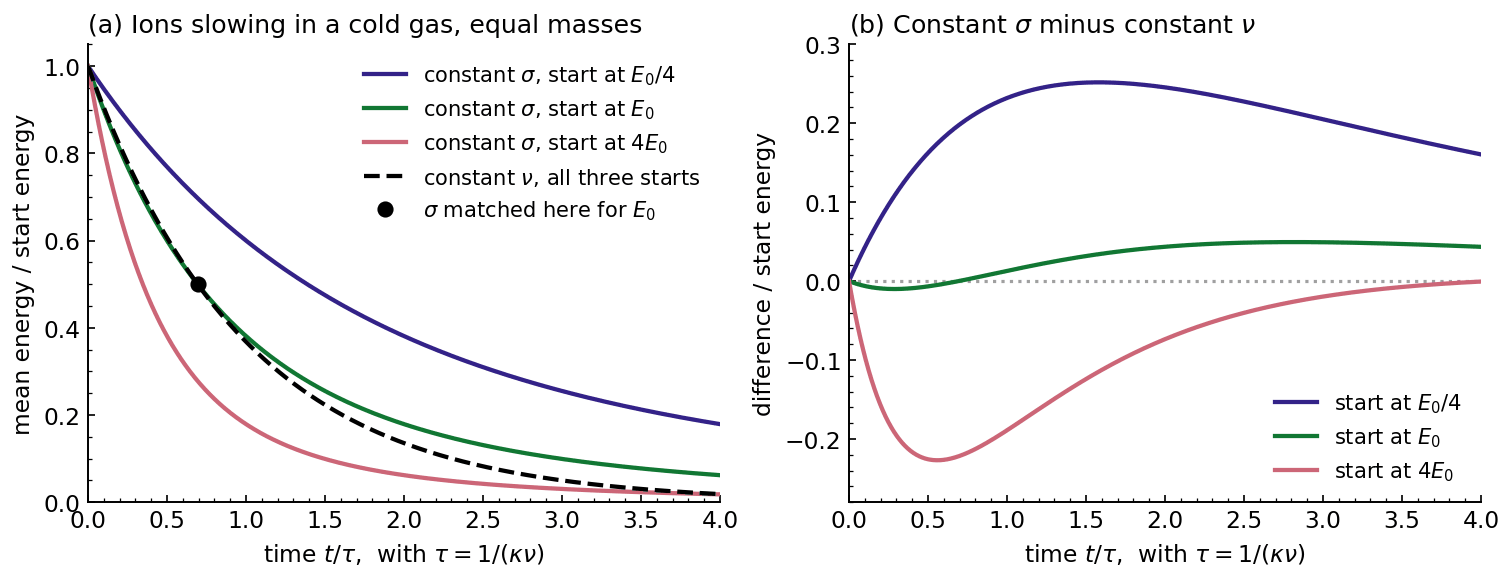

Ions slow down in a cold gas of atoms of equal mass. The curves are calculated for elastic, isotropic collisions under two hypotheses: a fixed cross section $\sigma$, or a fixed collision frequency $\nu$. The time unit $\tau$ is the 1/e time of the fixed-$\nu$ decay. One reading at the black dot has set both $\sigma$ and $\nu$.

You can afford one more reading of the mean energy in the same gas, with an uncertainty of ±0.05 of the start energy. Which reading best separates the hypotheses?

**A.** Start at $E_0$, read at $0.7\tau$  
**B.** Start at $E_0$, read at $2.8\tau$  
**C.** Start at $4E_0$, read at $0.6\tau$  
**D.** Start at $4E_0$, read at $4\tau$

**Answer: C.** Quadrupling the energy doubles the speed. With fixed $\sigma$, collisions then come twice as often, so the salmon curve at $0.6\tau$ has the height of the green one at $1.2\tau$. The dashed curve ignores the start energy. Panel (b) shows the resulting gap near its deepest, over four times the uncertainty.

- **A** repeats the calibration, where agreement is built in.
- **B** catches the green difference at its maximum, but that is only about as large as the uncertainty.
- **D** comes too late: the salmon difference has returned to zero.